# Appendix A. Nearest-neighbour coupling of the Legendre hierarchy

## A.1 Premises and conventions

The electrons of one valley are described by an occupation $f$ that obeys the semiclassical Boltzmann equation. Four premises are used.

1. **Spherical band.** The kinetic energy $\varepsilon(p)$ depends on the magnitude $p$ of the crystal momentum $\mathbf p$, measured from the valley centre, and is the same function at every position. The group velocity is parallel to $\mathbf p$, with magnitude $v=d\varepsilon/dp>0$ for $0<p<\infty$.
2. **Force.** A prescribed static potential energy $U(x)$ exerts the force $F=-dU/dx$ along $x$. There is no magnetic field.
3. **Axial symmetry.** The occupation is a continuously differentiable function $f(x,p,\mu,t)$, where $\mu=\cos\theta=p_x/p$ and $\theta$ is the angle between $\mathbf p$ and the $x$ axis.
4. **Collisions.** Scattering is local and elastic, with a rate that depends on $p$ and on the scattering angle.

The Boltzmann equation is

$$\partial_t f+v_x\,\partial_x f+F\,\frac{\partial f}{\partial p_x}=C[f],\tag{A1}$$

where $C$ is the collision operator and the derivative with respect to $p_x$ is taken at fixed $p_y$ and $p_z$. The second and third terms together are called the streaming terms.

The Legendre polynomials are normalised by $P_l(1)=1$, so that $\int_{-1}^{1}P_lP_{l'}\,d\mu=2\delta_{ll'}/(2l+1)$. The projection of a function $X(\mu)$ on order $l$, and the expansion of $f$, are

$$[X]_l=\frac{2l+1}{2}\int_{-1}^{1}P_l\,X\,d\mu,\qquad f=\sum_{l=0}^{\infty}f_l(x,p,t)\,P_l(\mu),\qquad f_l=[f]_l .\tag{A2}$$

The factor $2l+1$ is thus contained in $f_l$. By convention $P_{-1}=0$ and $f_{-1}=0$.

## A.2 Streaming in polar variables

Premise 1 gives $v_x=v\mu$. From $p=(p_x^2+p_y^2+p_z^2)^{1/2}$ and $\mu=p_x/p$,

$$\frac{\partial p}{\partial p_x}=\mu,\qquad \frac{\partial\mu}{\partial p_x}=\frac1p-\frac{p_x^2}{p^3}=\frac{1-\mu^2}{p}.$$

The chain rule turns (A1) into

$$\partial_t f+v\,\mu\,\partial_x f+F\left(\mu\,\partial_p f+\frac{1-\mu^2}{p}\,\partial_\mu f\right)=C[f].\tag{A3}$$

Here $\partial_x$ is taken at fixed $p$ and $\mu$. Since $v$, $F$ and $p$ do not depend on $\mu$, streaming acts on the angle through two operations: multiplication by $\mu$, and the derivative $(1-\mu^2)\partial_\mu$.

## A.3 Two recurrences

Both operations can be evaluated from the generating function

$$G(\mu,z)=(1-2\mu z+z^2)^{-1/2}=\sum_{l=0}^{\infty}P_l(\mu)\,z^l,\qquad |z|<1,$$

whose derivatives are $\partial_zG=(\mu-z)G^3$ and $\partial_\mu G=zG^3$.

The first derivative gives $(1-2\mu z+z^2)\,\partial_zG=(\mu-z)G$. Equating the coefficients of $z^l$ yields

$$(l+1)P_{l+1}-2l\mu P_l+(l-1)P_{l-1}=\mu P_l-P_{l-1},$$

which rearranges to Bonnet's recurrence,

$$\mu P_l=\frac{l\,P_{l-1}+(l+1)\,P_{l+1}}{2l+1}.\tag{A4}$$

Next, the identity $1-\mu^2=(1-2\mu z+z^2)-(\mu-z)^2$, multiplied by $zG^3$, gives

$$(1-\mu^2)\,\partial_\mu G=zG+z(z-\mu)\,\partial_zG .$$

The coefficient of $z^l$ is $(1-\mu^2)P_l'=l\,(P_{l-1}-\mu P_l)$. Eliminating $\mu P_l$ with (A4) leaves

$$(1-\mu^2)\,P_l'=\frac{l(l+1)}{2l+1}\,\bigl(P_{l-1}-P_{l+1}\bigr).\tag{A5}$$

## A.4 Projection of the streaming terms

By (A2), $\int_{-1}^{1}P_{l\pm1}f\,d\mu$ equals $2f_{l+1}/(2l+3)$ for the upper sign and $2f_{l-1}/(2l-1)$ for the lower sign. Inserting (A4) in the projection of $\mu f$ therefore gives

$$[\mu f]_l=\frac12\int_{-1}^{1}\bigl[l\,P_{l-1}+(l+1)P_{l+1}\bigr]f\,d\mu=a_l\,f_{l-1}+b_l\,f_{l+1},\tag{A6}$$

with

$$a_l=\frac{l}{2l-1},\qquad b_l=\frac{l+1}{2l+3}.\tag{A7}$$

The derivatives $\partial_x$ and $\partial_p$ can be taken outside the integral over $\mu$ by premise 3. Equation (A6) thus supplies the projections of both $\mu\,\partial_xf$ and $\mu\,\partial_pf$.

The angular derivative is integrated by parts, so that the series in (A2) need not be differentiated term by term. The boundary term vanishes because $1-\mu^2=0$ at $\mu=\pm1$:

$$\bigl[(1-\mu^2)\,\partial_\mu f\bigr]_l=-\frac{2l+1}{2}\int_{-1}^{1}f\,\frac{d}{d\mu}\bigl[(1-\mu^2)P_l\bigr]\,d\mu .$$

Equations (A4) and (A5) give

$$\frac{d}{d\mu}\bigl[(1-\mu^2)P_l\bigr]=(1-\mu^2)P_l'-2\mu P_l=\frac{l(l-1)\,P_{l-1}-(l+1)(l+2)\,P_{l+1}}{2l+1},$$

and hence

$$\bigl[(1-\mu^2)\,\partial_\mu f\bigr]_l=-(l-1)\,a_l\,f_{l-1}+(l+2)\,b_l\,f_{l+1}.\tag{A8}$$

## A.5 Collisions and the complete hierarchy

Let $w(p,\xi)$ be the rate per unit solid angle for scattering from direction $\mathbf n$ to direction $\mathbf n'$, with $\xi=\mathbf n\cdot\mathbf n'$. The rate is the same for the reverse process. Writing $f'$ for the occupation in direction $\mathbf n'$, gain minus loss contains $f'(1-f)-f(1-f')=f'-f$, so the Pauli factors cancel:

$$C[f]=\int w(p,\xi)\,(f'-f)\,d\Omega' .$$

Expand $w$ in the polynomials $P_l(\xi)$. By the addition theorem of spherical harmonics,

$$\int w(p,\xi)\,P_l(\mu')\,d\Omega'=2\pi P_l(\mu)\int_{-1}^{1}w(p,\xi)\,P_l(\xi)\,d\xi .$$

The collision operator is therefore diagonal in $l$:

$$\bigl[C[f]\bigr]_l=-\nu_l f_l,\qquad \nu_l=2\pi\int_{-1}^{1}w(p,\xi)\,\bigl[1-P_l(\xi)\bigr]\,d\xi .\tag{A9}$$

Since $P_0=1$, the rate $\nu_0$ is zero. For isotropic scattering, $w=1/(4\pi\tau)$, orthogonality gives $\nu_l=1/\tau$ for every $l\ge1$.

Projecting (A3) with (A6), (A8) and (A9) gives the hierarchy

$$\boxed{\begin{aligned}\partial_tf_l&+v\,\partial_x\!\left[\frac{l}{2l-1}\,f_{l-1}+\frac{l+1}{2l+3}\,f_{l+1}\right]\\&+F\left[\frac{l}{2l-1}\left(\partial_p-\frac{l-1}{p}\right)f_{l-1}+\frac{l+1}{2l+3}\left(\partial_p+\frac{l+2}{p}\right)f_{l+1}\right]=-\nu_l\,f_l .\end{aligned}}\tag{A10}$$

**Streaming couples $f_l$ to $f_{l-1}$ and $f_{l+1}$ and to no other order.** Equation (A10) holds for $p>0$ and every $l\ge0$ under premises 1–4. Its left side rests on premises 1–3, which do not require a parabolic band. If each $f_l$ is represented on a grid in $x$ and $p$ and the unknowns are grouped by $l$, the resulting matrix is block tridiagonal.

## A.6 Consequences

**Particle conservation.** For $l=0$, (A10) reads

$$\partial_tf_0+\frac v3\,\partial_xf_1+\frac{F}{3p^2}\,\partial_p\bigl(p^2f_1\bigr)=0 .$$

With a degeneracy factor $\eta$, integration of $f$ and $v_xf$ over $\eta\,d^3p/(2\pi\hbar)^3$ gives the density and the particle flux,

$$n=\frac{\eta}{2\pi^2\hbar^3}\int_0^\infty p^2f_0\,dp,\qquad j=\frac{\eta}{6\pi^2\hbar^3}\int_0^\infty p^2\,v\,f_1\,dp .$$

Multiply the $l=0$ equation by $p^2$ and integrate. If $p^2f_1$ vanishes at both ends of the range, the force term drops out and $\partial_tn+\partial_xj=0$.

**Total energy as variable.** Regard $f_l$ as a function of $x$ and $H=\varepsilon(p)+U(x)$. The chain rule gives $\partial_x|_p=\partial_x|_H-F\,\partial_H$ and $\partial_p=v\,\partial_H$, so that $v\,\partial_x|_p+F\,\partial_p=v\,\partial_x|_H$. In (A10) the derivatives $\partial_x$ and $\partial_p$ carry the same coefficients $a_l$ and $b_l$. The energy derivatives therefore cancel:

$$\partial_tf_l+v\,\partial_x\big|_H\bigl(a_lf_{l-1}+b_lf_{l+1}\bigr)+\frac Fp\bigl[(l+2)\,b_lf_{l+1}-(l-1)\,a_lf_{l-1}\bigr]=-\nu_lf_l .\tag{A11}$$

Each value of $H$ then has its own nearest-neighbour chain.

**A check of the force coefficients.** Without collisions, $H$ and the squared transverse momentum $p^2(1-\mu^2)$ are constants of the motion. Hence $f=p^2(1-\mu^2)\,\Phi(H)$ is a stationary solution for any smooth $\Phi$. Its nonzero components are $f_0=-f_2=\tfrac23p^2\Phi$. At fixed $H$ one has $v\,\partial_xp=F$, so $v\,\partial_x|_Hf_0=2Ff_0/p$, and likewise for $f_2$. The streaming terms of (A11) for $l=1$ and $l=3$ become

$$\frac{Ff_0}{p}\left[2\left(1-\frac25\right)-\frac65\right]=0,\qquad \frac{Ff_2}{p}\left[\frac65-\frac65\right]=0,$$

as stationarity requires.

## A.7 Truncation

Truncation at order $N\ge1$ keeps the equations $l=0,\dots,N$ and sets $f_{N+1}=0$. The spatial term becomes $vA\,\partial_x(f_0,\dots,f_N)^{\mathsf T}$, where the matrix $A$ has the entries $A_{l,l-1}=a_l$ and $A_{l,l+1}=b_l$ and zeros elsewhere.

Consider the vector with components $y_l=(2l+1)P_l(\mu)$. By (A4),

$$a_l\,y_{l-1}+b_l\,y_{l+1}=l\,P_{l-1}+(l+1)P_{l+1}=\mu\,y_l .$$

The last row of $A$ lacks the term in $y_{N+1}$, so this vector is an eigenvector with eigenvalue $\mu$ when $P_{N+1}(\mu)=0$. The polynomial $P_{N+1}$ has $N+1$ distinct zeros $\mu_j$ in $(-1,1)$, which therefore make up the whole spectrum of $A$. The truncated system is hyperbolic in $x$ and $t$ at each $H$, with characteristic velocities

$$v_j=v\,\mu_j,\qquad P_{N+1}(\mu_j)=0,\tag{A12}$$

all smaller in magnitude than $v$.

## A.8 Decay of a sinusoidal modulation

Take $F=0$ and isotropic scattering, so that each energy shell evolves independently. Seek a perturbation of a uniform isotropic background in the form $f_l=\mathrm{Re}\,[c_l\,e^{iqx-\gamma t}]$, and define

$$\lambda=v\tau,\qquad K=q\lambda,\qquad g=\gamma\tau,\qquad s=1-g .$$

Equation (A10) reduces to

$$-g\,c_0+iKb_0c_1=0,\qquad s\,c_l+iK\,(a_lc_{l-1}+b_lc_{l+1})=0\quad(l\ge1).\tag{A13}$$

**Truncated chain.** Write $iKb_{l-1}c_l=u_l\,c_{l-1}$. The equations for $l\ge1$ become $(s+u_{l+1})\,u_l=K^2a_lb_{l-1}$, and the equation for $l=0$ becomes $g=u_1$. With $a_lb_{l-1}=l^2/(4l^2-1)$, the decay rate obeys the continued fraction

$$g=u_1,\qquad u_l=\frac{l^2}{4l^2-1}\,\frac{K^2}{s+u_{l+1}},\qquad u_{N+1}=0 .\tag{A14}$$

For $0<K^2<3/4$ this equation has a single root $g_N$ in $0<g<1/2$, as follows. For $s>0$ every $u_l$ is non-negative. If $|du_{l+1}/ds|\le u_{l+1}/s$, which is true for $l=N$, then

$$\left|\frac{du_l}{ds}\right|\le u_l\,\frac{1+u_{l+1}/s}{s+u_{l+1}}=\frac{u_l}{s},$$

so the bound descends to $l=1$. Together with $u_1\le K^2/(3s)$, it shows that $s+u_1$ increases strictly on $1/2\le s\le1$. This function is below 1 at $s=1/2$ and above 1 at $s=1$. It therefore takes the value 1, which is the condition $g=u_1$, once.

**Untruncated equation.** Insert $f=\mathrm{Re}\,[\phi(\mu)\,e^{iqx-\gamma t}]$ directly in (A3), with $C[f]=(f_0-f)/\tau$. This gives $(s+iK\mu)\,\phi=c_0$, where $c_0$ is the angular average of $\phi$. Solving for $\phi$ and averaging yields, for $s>0$,

$$1=\frac12\int_{-1}^{1}\frac{d\mu}{s+iK\mu}=\frac1K\arctan\frac Ks .$$

For $0<K<\pi/2$ the solution is $s=K\cot K$, that is,

$$g_\infty=1-K\cot K .\tag{A15}$$

The truncation error of the decay rate at order $N$ is $g_N/g_\infty-1$.

## A.9 Numerical illustration: a spherical model of germanium electrons

The conduction valley is modelled by $\varepsilon=p^2/(2m^*)$ with an assumed mass $m^*$ of 0.2 times the free-electron mass. The electrons scatter from longitudinal acoustic phonons through an assumed scalar deformation potential $\Xi$ of 10 eV. The scattering is treated as elastic, with classical phonon occupation at a temperature $T$ of 300 K. All results below belong to this model.

The phonons are given one stiffness $c_L$, chosen as the directional average of the longitudinal stiffness of a cubic crystal. Along a unit vector $\mathbf n$ that stiffness is

$$C_{11}-2\,(C_{11}-C_{12}-2C_{44})\,(n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2).$$

The last bracket averages to $1/5$ over the sphere, so $c_L=(3C_{11}+2C_{12}+4C_{44})/5$. The compiled values for germanium (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. They give $c_L$ = 150 GPa.

Under these premises the squared matrix element, summed over emission and absorption and multiplied by the crystal volume, is $\Xi^2k_BT/c_L$ for every scattering angle. The density of final states of one spin per unit volume is $p^2/(2\pi^2\hbar^3v)$. Fermi's golden rule, with $p=m^*v$, gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{\Xi^2k_BT}{c_L}\,\frac{p^2}{2\pi^2\hbar^3v},\qquad \lambda=v\tau=\frac{\pi\hbar^4c_L}{m^{*2}\,\Xi^2\,k_BT}.\tag{A16}$$

The mean free path is independent of energy and equals 165 nm. On the shell $\varepsilon=\tfrac32k_BT$ = 38.8 meV, the speed is 2.61 × 10⁵ m/s and $\tau$ = 0.633 ps. By (A12), the largest characteristic velocity on this shell is 1.51 × 10⁵ m/s for $N=1$ and 2.25 × 10⁵ m/s for $N=3$.

For a modulation of period $2\pi/q$ = 1500 nm, $K$ = 0.693, which lies inside the ranges required by (A14) and (A15). These two equations give the following rates.

| Order $N$ | $g=\gamma\tau$ | Decay time $1/\gamma$ (ps) | Error of the rate (%) |
|---|---|---|---|
| 1 | 0.19991 | 3.168 | 21 |
| 2 | 0.16137 | 3.924 | −2.4 |
| 3 | 0.16584 | 3.818 | 0.32 |
| 4 | 0.16524 | 3.832 | −0.042 |
| 5 | 0.16532 | 3.830 | 0.0055 |
| untruncated | 0.16531 | 3.831 | 0 |

From $N=1$ to $N=5$ the error alternates in sign and falls in magnitude with each link added to the chain. For this modulation, $N=3$ is the lowest order that gives the decay rate to within one per cent.

The comparison of the truncated chain (A14) with the untruncated rate (A15) depends on the period and the mean free path only through $K=q\lambda$. The figure shows the magnitude of the error against $K$ for $N=1$ to $N=5$, with $F=0$ and isotropic scattering, and marks the tabulated case $K$ = 0.693. Over the range shown, each added link lowers the error, while at every order the error grows with $K$: the curves for $N=2$ and $N=3$ rise through one per cent, that for $N=1$ stays above it, and those for $N=4$ and $N=5$ stay below it.

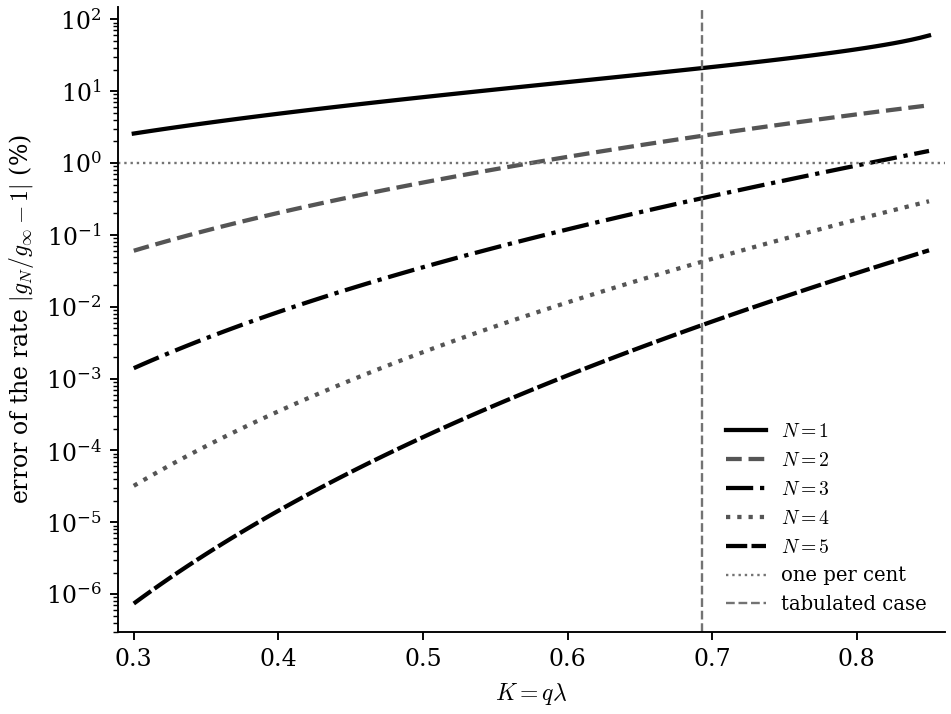

